TRAP-FILLED-LIMIT VOLTAGE OF A GATE DIELECTRIC: MARGIN COMMENTS

The result under comment: electrons injected from one contact fill a uniform density N_t of initially empty deep traps, in a dielectric of thickness t and permittivity ε, at the voltage

V_TFL = q N_t t²/(2ε),

with zero field at the injecting contact. Above V_TFL the space-charge-limited current rises steeply.

Conventions: q > 0 is the elementary charge. Electrons enter at x = 0 and leave at x = t. E(x) is the field component along the thickness, counted positive when it drives electrons towards larger x, and J is the magnitude of the current density. V is the potential of the collecting electrode relative to the injecting one. The electrodes are equal metals, so there is no built-in voltage.

1. On "initially empty deep traps"

Three premises sit in these words. An empty trap is neutral, a filled one carries −q, and a filled trap does not release its electron during the measurement. With no other fixed charge, Gauss's law for filled traps and a free-electron density n reads

dE/dx = q(N_t + n)/ε.

If empty traps were charged +q and became neutral on capture, the filled film would hold no trapped space charge, and this derivation of V_TFL would not apply.

2. On the factor 1/2

Integrating Gauss's law twice with E(0) = 0 gives, for any trapped charge density of magnitude ρ(x),

V = (1/ε) ∫₀ᵗ ρ(x)(t − x) dx.

Each sheet of charge counts with its distance from the collecting electrode. For ρ = qN_t the mean distance is t/2, hence the factor 1/2. With the capacitance per area C = ε/t and the trapped charge per area Q = qN_t t,

V_TFL = Q/(2C).

The voltage is half of Q/C because the charge is spread through the film. The same charge in a sheet at the injecting contact would need Q/C.

3. On "zero field at the injecting contact"

Let all traps be filled and n = 0, but leave E(0) free. Then

V = E(0) t + V_TFL.

For V < V_TFL, E(0) is negative: the field at the contact pushes electrons back into the metal. For V > V_TFL it is positive and draws electrons in. A contact that supplies electrons without limit lets free charge enter until E(0) = 0 again. This free charge carries the current, so the contact condition and the onset of current belong together.

4. On "rises steeply"

Take drift alone, with constant mobility μ: J = qμnE. Diffusion and thermally generated electrons are left out. Define E_s = J/(qμN_t), the field at which n = N_t. Gauss's law becomes

dE/dx = (qN_t/ε)(E + E_s)/E.

Put u = E(t)/E_s. Using E as the integration variable,

t = ∫ dx = (εE_s/qN_t) w(u), with w = u − ln(1 + u),
V = ∫ E dx = (εE_s²/qN_t) G(u), with G = u²/2 − u + ln(1 + u).

Eliminating E_s gives the whole current–voltage curve in parametric form:

V/V_TFL = v(u) = 2G/w²,
J/J* = 1/w, with J* = μq²N_t² t/ε.

Its logarithmic slope m = d ln J/d ln V follows from G′ = u²/(1 + u) and w′ = u/(1 + u):

m = G/D, with D = (u + 2) ln(1 + u) − 2u.

For u → ∞ the current tends to zero, v → 1 and m → ∞. This is the steep rise, and it starts at V_TFL. For u → 0 the slope tends to 2 and the curve becomes J = (9/8)εμV²/t³, the trap-free law.

5. On the shape between these limits

The slope m increases with u. To see this, use the monotone form of l'Hôpital's rule: if two functions vanish at u = 0, the lower one has a positive derivative, and the ratio of derivatives increases, then the ratio of the functions increases. Here

G′/D′ = u²/[(1 + u) ln(1 + u) − u].

Numerator and denominator vanish at u = 0 again, and the ratio of their derivatives is 2u/ln(1 + u). This increases because ln(1 + u) is concave and vanishes at u = 0. Applying the rule twice proves the claim.

Since d ln v/du = −w′/(wm) is negative, v falls towards 1 as u grows. Two consequences follow. Any voltage at which a finite current flows exceeds V_TFL, and the slope decreases as the voltage rises.

6. On reading N_t from data: an inverse problem

The following values were made for this exercise and rounded as data are. They describe a model high-permittivity gate oxide between equal metal electrodes.

Thickness: t = 20 nm, standard uncertainty 0.5 nm.
Capacitance per area with empty traps: C = 0.0089 F/m², standard uncertainty 0.0001 F/m².
Current densities, each with a relative standard uncertainty of 5 %:
  reading 1: 4.5 A/m² at 0.20 V
  reading 2: 178 A/m² at 0.40 V
  reading 3: 65 A/m² at 0.30 V

Voltages are taken as free of error, and the errors of the other data as independent. The same ε is taken to govern the capacitance and the space charge. Find the relative permittivity κ, N_t and μ from t, C and readings 1 and 2. Reading 3 is kept as a check.

7. On whether the two currents suffice

The unknown J* cancels from the ratio J₂/J₁, which leaves one equation for V_TFL. By the definition of m,

d ln(J₂/J₁)/d ln V_TFL = m₁ − m₂,

where m₁ and m₂ are the slopes at readings 1 and 2 and J₂/J₁ is the model's ratio at fixed voltages. Since V₁ < V₂, comment 5 gives m₁ > m₂, so the ratio increases with V_TFL. It runs from (V₂/V₁)² at V_TFL → 0 to infinity at V_TFL → V₁. A measured ratio above (V₂/V₁)² therefore fixes one value of V_TFL. Here the ratio is 39.6, against a lower limit of 4.0.

8. On solving for V_TFL

Choose a trial u₂ and compute w₂ = w(u₂). The currents require w₁ = (J₂/J₁)w₂. The matching u₁ solves u₁ = w₁ + ln(1 + u₁), which is found by iteration from u₁ = w₁. For u ≥ w₁ > 0 the right-hand side has a derivative of at most 1/(1 + w₁) < 1, so the iteration converges. Then u₂ is adjusted until

V₁/v(u₁) = V₂/v(u₂).

The common value is V_TFL. The solution is

u₁ = 68.68, u₂ = 3.020,
V_TFL = 0.1810 V.

Taking V₁ itself for the limit would overstate V_TFL, and with it N_t, by 11 %.

9. On turning V_TFL into material parameters

The permittivity follows from ε = Ct. Inserting it into V_TFL and J* gives formulas in the measured quantities:

κ = Ct/ε₀,
N_t = 2C V_TFL/(qt),
μ = J* t²/(4C V_TFL²), with J* = J₁w₁.

For the last line, qN_t = 2C V_TFL/t turns q²N_t² t/ε into 4C V_TFL²/t². The inferred values are

κ = 20.1,
N_t = 1.01 × 10¹⁸ cm⁻³,
μ = 9.95 × 10⁻⁷ cm²/(V s).

They are parameters of the model film.

10. On how current errors carry through

Let δ₁ and δ₂ be small relative errors of J₁ and J₂. The derivative in comment 7 gives

δ ln V_TFL = (δ₂ − δ₁)/(m₁ − m₂).

An error common to both currents, such as a wrong electrode area in the current density, cancels here. The slopes are m₁ = 14.1 and m₂ = 3.10. For independent errors of equal size s_J,

s(ln V_TFL) = √2 s_J/(m₁ − m₂) = 0.64 %.

The steep rise therefore reduces the current error on its way to V_TFL.

For J*, reading 1 gives δ ln J* = δ₁ + m₁ δ ln V_TFL. Hence

δ ln J* = (m₁δ₂ − m₂δ₁)/(m₁ − m₂).

11. On how thickness and capacitance errors enter

Differentiating the formulas of comment 9 gives

δ ln κ = δ ln C + δ ln t,
δ ln N_t = δ ln C − δ ln t + (δ₂ − δ₁)/(m₁ − m₂),
δ ln μ = 2δ ln t − δ ln C + [(m₁ − 2)δ₂ − (m₂ − 2)δ₁]/(m₁ − m₂).

Independent errors add in squares. With s_t and s_C for the relative uncertainties of t and C,

s(ln κ)² = s_C² + s_t²,
s(ln N_t)² = s_C² + s_t² + 2s_J²/(m₁ − m₂)²,
s(ln μ)² = 4s_t² + s_C² + s_J²[(m₁ − 2)² + (m₂ − 2)²]/(m₁ − m₂)².

To first order in the errors, the relative standard uncertainties are

κ: 2.7 %
N_t: 2.8 %
μ: 7.5 %

The thickness makes the largest contribution to the uncertainty of N_t.

12. On the square of t in V_TFL

The form N_t = 2κε₀V_TFL/(qt²) suggests that a thickness error counts twice. It does so if κ is known independently of t. Here κ was obtained from Ct, so a thickness error shifts κ as well and cancels one of the two powers. Treating κ and t as independent would give N_t an uncertainty of 5.7 % instead of 2.8 %.

The trap density per area needs no thickness at all:

N_t t = 2C V_TFL/q = 2.01 × 10¹² cm⁻².

13. On the reading kept back

With V_TFL and J* fixed, the curve predicts 65.1 A/m² at 0.30 V, where 65 A/m² was given. The prediction has an error of its own:

δ ln J₃,pred = [(m₁ − m₃)δ₂ + (m₃ − m₂)δ₁]/(m₁ − m₂),

with m₃ the slope at reading 3. The two weights are positive and add up to 1, because V₃ lies between V₁ and V₂. Adding the independent error of reading 3 gives a standard uncertainty of 6.8 % for the relative difference between prediction and reading. The difference found lies within it, so reading 3 agrees with the inferred parameters.

Reading 3 falls on the curve fixed by readings 1 and 2, which levels off towards V_TFL = 0.181 V at small currents: the steep rise of comment 4, seen with the axes exchanged. The voltage is plotted against the current density, with t = 20 nm and κ, N_t and μ held at the values of comment 9. The trap-free law for the same t, κ and μ needs less voltage at every current shown.

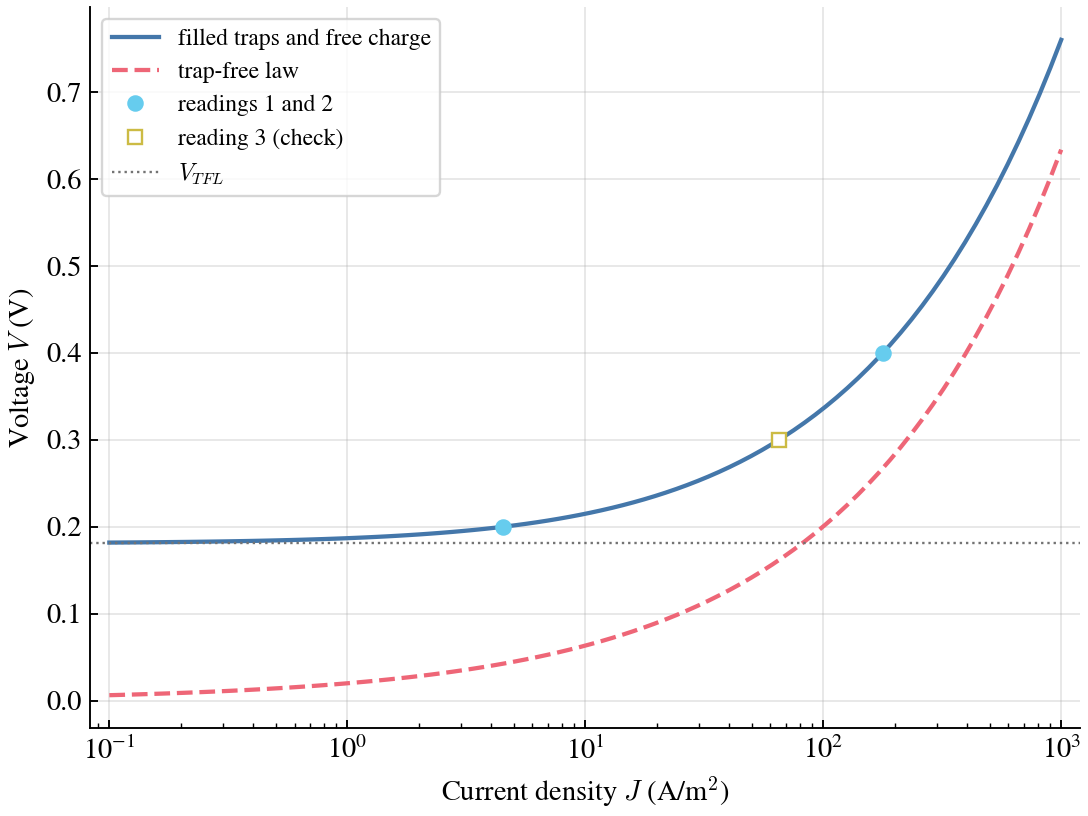

Thickness and capacitance do not enter this check. It tests the shape of the curve, and leaves N_t and μ as dependent on t and C as comment 11 states.